\section*{Eucken conductivity and Prandtl number of a polyatomic process gas}

I want the thermal conductivity $k$ of a pure polyatomic gas from its viscosity $\mu$ and its heat capacity. The target is
\begin{equation}
k=\mu\left(c_v+\frac{9R}{4M}\right),\qquad
\mathrm{Pr}\equiv\frac{\mu c_p}{k}=\frac{4\gamma}{9\gamma-5},
\end{equation}
where $c_v$ and $c_p$ are heat capacities per unit mass, $\gamma=c_p/c_v$, $R$ is the molar gas constant and $M$ the molar mass. With $m$ the mass of one molecule, $R/M=k_B/m$.

\subsection*{Premises}

\begin{enumerate}
\item The gas is dilute and ideal, with pressure $p=nk_BT$ at number density $n$. Gradients are weak on the scale of a free path, and I keep terms of first order in them.
\item Collisions are binary, between molecules with uncorrelated velocities. Each molecule collides at a rate $\nu$ that does not depend on the relative speed.
\item A collision keeps the magnitude of the relative velocity and makes its new direction isotropic.
\item Each molecule keeps its internal energy $\varepsilon$ in these collisions. Inelastic collisions hold the internal states at the local temperature $T$, but are rare enough to be left out of the relaxation rates below.
\end{enumerate}

The zeroth-order distribution $f_0$ is therefore a Maxwell distribution of the peculiar velocity $\mathbf C=\mathbf v-\mathbf u$, where $\mathbf u$ is the mean velocity, times a Boltzmann distribution over internal states $s$. I write $\langle\cdot\rangle$ for averages over the actual distribution and $\langle\cdot\rangle_0$ for averages over $f_0$. By definition $\langle\mathbf C\rangle=0$.

\subsection*{Three relaxation rates}

For two colliding molecules I set $\mathbf G=(\mathbf C_1+\mathbf C_2)/2$ and $\mathbf g=\mathbf C_1-\mathbf C_2$. Momentum conservation fixes $\mathbf G$, and the collision replaces $\mathbf g$ by $\mathbf g'$. Isotropy gives the averages
\begin{equation}
\overline{g'_i}=0,\qquad \overline{g'_ig'_j}=\tfrac13 g^2\delta_{ij}.
\end{equation}
There are $n\nu/2$ collisions per unit volume and time, since each involves two molecules. If $\Delta\psi$ is the change of $\psi_1+\psi_2$ in one collision, then $n\langle\psi\rangle$ changes at the rate $(n\nu/2)\langle\Delta\psi\rangle$.

\textbf{Shear stress.} For $\psi=C_xC_y$ the pair sum is $2G_xG_y+g_xg_y/2$. Its second part averages to zero after the collision, so
\begin{equation}
\langle\Delta\psi\rangle=-\tfrac12\langle g_xg_y\rangle=-\langle C_xC_y\rangle .
\end{equation}
The last step uses the independence of the two velocities and their zero means. The shear stress relaxes at the rate $\nu/2$.

\textbf{Translational heat flux.} For $\psi=C^2\mathbf C$, inserting $\mathbf C_{1,2}=\mathbf G\pm\mathbf g/2$ gives the pair sum
\begin{equation}
C_1^2\mathbf C_1+C_2^2\mathbf C_2
=2\mathbf G\left(G^2+\tfrac14g^2\right)+(\mathbf G\cdot\mathbf g)\,\mathbf g .
\end{equation}
The first term is conserved, and the second averages to $g^2\mathbf G/3$ after the collision. Hence
\begin{equation}
\langle\Delta\psi\rangle=-\left\langle(\mathbf G\cdot\mathbf g)\,\mathbf g\right\rangle+\tfrac13\left\langle g^2\mathbf G\right\rangle .
\end{equation}
To evaluate the two averages I return to the individual velocities:
\begin{align}
(\mathbf G\cdot\mathbf g)\,\mathbf g&=\tfrac12(C_1^2-C_2^2)(\mathbf C_1-\mathbf C_2),\\
g^2\mathbf G&=\tfrac12(C_1^2+C_2^2-2\,\mathbf C_1\cdot\mathbf C_2)(\mathbf C_1+\mathbf C_2).
\end{align}
Every mixed term contains one of the velocities to first order alone and averages to zero. Both expressions then average to $\langle C^2\mathbf C\rangle$, and
\begin{equation}
\langle\Delta\psi\rangle=-\tfrac23\langle C^2\mathbf C\rangle .
\end{equation}
The translational heat flux relaxes at the rate $\nu/3$.

\textbf{Internal heat flux.} For $\psi=\varepsilon\mathbf C$ each molecule keeps its $\varepsilon$, while its velocity after the collision averages to $\mathbf G$. Therefore
\begin{equation}
\langle\Delta\psi\rangle=-\tfrac12\left\langle(\varepsilon_1-\varepsilon_2)(\mathbf C_1-\mathbf C_2)\right\rangle=-\langle\varepsilon\mathbf C\rangle ,
\end{equation}
and the internal heat flux relaxes at the rate $\nu/2$, the same as the shear stress.

\subsection*{Viscosity}

I take a steady shear flow $u_x(y)$ at uniform $p$ and $T$. To first order the streaming term of the Boltzmann equation acts on $f_0$:
\begin{equation}
v_y\frac{\partial f_0}{\partial y}=\frac{m}{k_BT}\,C_xC_y\,\frac{du_x}{dy}\,f_0 .
\end{equation}
I multiply by $mC_xC_y$, integrate over velocities and sum over internal states. Since $\langle C_x^2C_y^2\rangle_0=(k_BT/m)^2$, the left side becomes $p\,du_x/dy$. It balances the collisional relaxation of the stress $P_{xy}=nm\langle C_xC_y\rangle$:
\begin{equation}
p\,\frac{du_x}{dy}=-\frac{\nu}{2}P_{xy}.
\end{equation}
Comparison with $P_{xy}=-\mu\,du_x/dy$ gives
\begin{equation}
\mu=\frac{2p}{\nu}.
\end{equation}

\subsection*{Translational conductivity}

Now the gas is at rest at uniform pressure with a temperature $T(x)$. Uniform pressure means $n\propto1/T$, so the Maxwell factor varies as $T^{-5/2}\exp(-mC^2/2k_BT)$. Let $P_s(T)$ be the probability of internal state $s$. With $w^2=mC^2/(2k_BT)$,
\begin{equation}
C_x\frac{\partial f_0}{\partial x}=C_xf_0\left[\left(w^2-\frac52\right)\frac1T+\frac{\partial\ln P_s}{\partial T}\right]\frac{dT}{dx}.
\end{equation}
I multiply by $\tfrac12mC^2C_x$, integrate and sum. The term with $P_s$ drops out, because $\sum_sP_s=1$ at every temperature. Isotropy replaces $C_x^2$ by $C^2/3$, and the Maxwell averages are $\langle w^4\rangle_0=15/4$ and $\langle w^6\rangle_0=105/8$. The left side becomes
\begin{equation}
\frac{nm}{2T}\,\frac13\left(\frac{2k_BT}{m}\right)^2
\left(\frac{105}{8}-\frac52\cdot\frac{15}{4}\right)\frac{dT}{dx}
=\frac52\,\frac{k_B}{m}\,p\,\frac{dT}{dx}.
\end{equation}
It equals $-(\nu/3)q_{\rm tr}$, where $q_{\rm tr}=\tfrac12nm\langle C^2C_x\rangle$. With $q_{\rm tr}=-k_{\rm tr}\,dT/dx$ and $p/\nu=\mu/2$,
\begin{equation}
k_{\rm tr}=\frac{15}{2}\,\frac{k_B}{m}\,\frac{p}{\nu}
=\frac{15}{4}\,\frac RM\,\mu .
\end{equation}
The translational heat capacity per unit mass is $c_{\rm tr}=3R/(2M)$, so
\begin{equation}
k_{\rm tr}=\tfrac52\,\mu\,c_{\rm tr}.
\end{equation}
The factor $5/2$ is the product of $5/3$ from the streaming term and $3/2$ from the slower relaxation of the heat flux.

\subsection*{Internal conductivity}

I multiply the same streaming term by $\varepsilon C_x$. Its first part contains
\begin{equation}
\left\langle w^2\left(w^2-\tfrac52\right)\right\rangle_0=\frac{15}{4}-\frac52\cdot\frac32=0,
\end{equation}
so it vanishes whatever the mean internal energy is. The second part gives
\begin{equation}
n\,\frac{k_BT}{m}\,\frac{d\langle\varepsilon\rangle_0}{dT}\,\frac{dT}{dx}
=p\,c_{\rm int}\,\frac{dT}{dx},\qquad
c_{\rm int}=\frac1m\frac{d\langle\varepsilon\rangle_0}{dT}.
\end{equation}
This equals $-(\nu/2)q_{\rm int}$ with $q_{\rm int}=n\langle\varepsilon C_x\rangle$. Hence
\begin{equation}
k_{\rm int}=\frac{2p}{\nu}\,c_{\rm int}=\mu\,c_{\rm int}.
\end{equation}
Internal energy is carried with the factor 1 because its flux and the shear stress relax at the same rate.

\subsection*{Total conductivity and Prandtl number}

The two heat fluxes add. Since $c_v=c_{\rm tr}+c_{\rm int}$,
\begin{align}
k&=\mu\left[\frac52\,c_{\rm tr}+(c_v-c_{\rm tr})\right]
=\mu\left(c_v+\frac32\,c_{\rm tr}\right)\\
&=\mu\left(c_v+\frac{9R}{4M}\right).
\end{align}
For an ideal gas $R/M=c_p-c_v=(\gamma-1)c_v$. Therefore
\begin{equation}
k=\mu c_v\left[1+\frac94(\gamma-1)\right]=\mu c_v\,\frac{9\gamma-5}{4},
\end{equation}
and division of $\mu c_p=\mu\gamma c_v$ by this gives
\begin{equation}
\mathrm{Pr}=\frac{4\gamma}{9\gamma-5}.
\end{equation}
Its derivative,
\begin{equation}
\frac{d\,\mathrm{Pr}}{d\gamma}=-\frac{20}{(9\gamma-5)^2},
\end{equation}
is negative. Without internal heat capacity $\gamma=5/3$ and $\mathrm{Pr}=2/3$. As the internal heat capacity grows without bound, $\gamma\to1$ and $\mathrm{Pr}\to1$. Within the premises the Prandtl number of a polyatomic gas lies between these two values.

The Prandtl number falls most steeply near $\gamma=1$ and flattens towards $\gamma=5/3$, with the magnitude of the slope decreasing from 5/4 to 1/5. The curve shows $\mathrm{Pr}$ against $\gamma$ between the two limits; no other property of the gas enters.

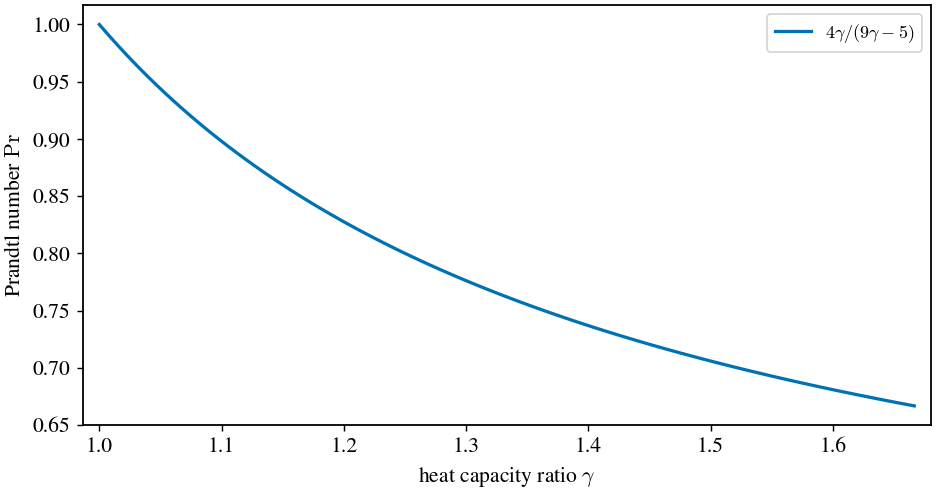

\subsection*{Illustration: a model of N$_2$O at deposition temperature}

I take a model gas with the molecular mass of N$_2$O, 44 amu, at 1000 K, as a feed for high-temperature oxide deposition. The molecule is assumed to be a linear classical rotor with harmonic vibrations. I assume wavenumbers of 600 cm$^{-1}$ for a doubly degenerate bend and of 1300 and 2200 cm$^{-1}$ for two stretches. The viscosity is assumed to be 0.04 g\,m$^{-1}$\,s$^{-1}$. The results below belong to this model.

A mode of wavenumber $\tilde\nu$ has the thermal energy $hc\tilde\nu/(e^x-1)$ with $x=hc\tilde\nu/(k_BT)$. Differentiation with respect to $T$ gives its heat capacity in units of $k_B$,
\begin{equation}
E(x)=\frac{x^2e^x}{(e^x-1)^2}.
\end{equation}
Translation contributes $3/2$ and rotation about two axes contributes 1, so
\begin{equation}
\frac{Mc_v}{R}=\frac52+2E(x_{\rm b})+E(x_{\rm s})+E(x_{\rm a}),\qquad
\gamma=1+\frac{R}{Mc_v}.
\end{equation}
The subscripts denote the bend and the two stretches in the order given. The values are:

\begin{center}
\begin{tabular}{ll}
$E(x_{\rm b})$, per bending mode & 0.940\\
$E(x_{\rm s})$ & 0.753\\
$E(x_{\rm a})$ & 0.461\\
$Mc_v/R$ & 5.59\\
$\gamma$ & 1.179\\
$k$ & 0.0593 W\,m$^{-1}$\,K$^{-1}$\\
$\mathrm{Pr}$ & 0.841
\end{tabular}
\end{center}

Internal motion holds 73.2 percent of $c_v$ but carries 52.2 percent of the conductive heat flux, because its transport factor is 1 and that of translation is $5/2$. With $\rho$ the mass density, the thermal diffusivity $k/(\rho c_p)$ is $1/\mathrm{Pr}=$ 1.19 times the kinematic viscosity $\mu/\rho$.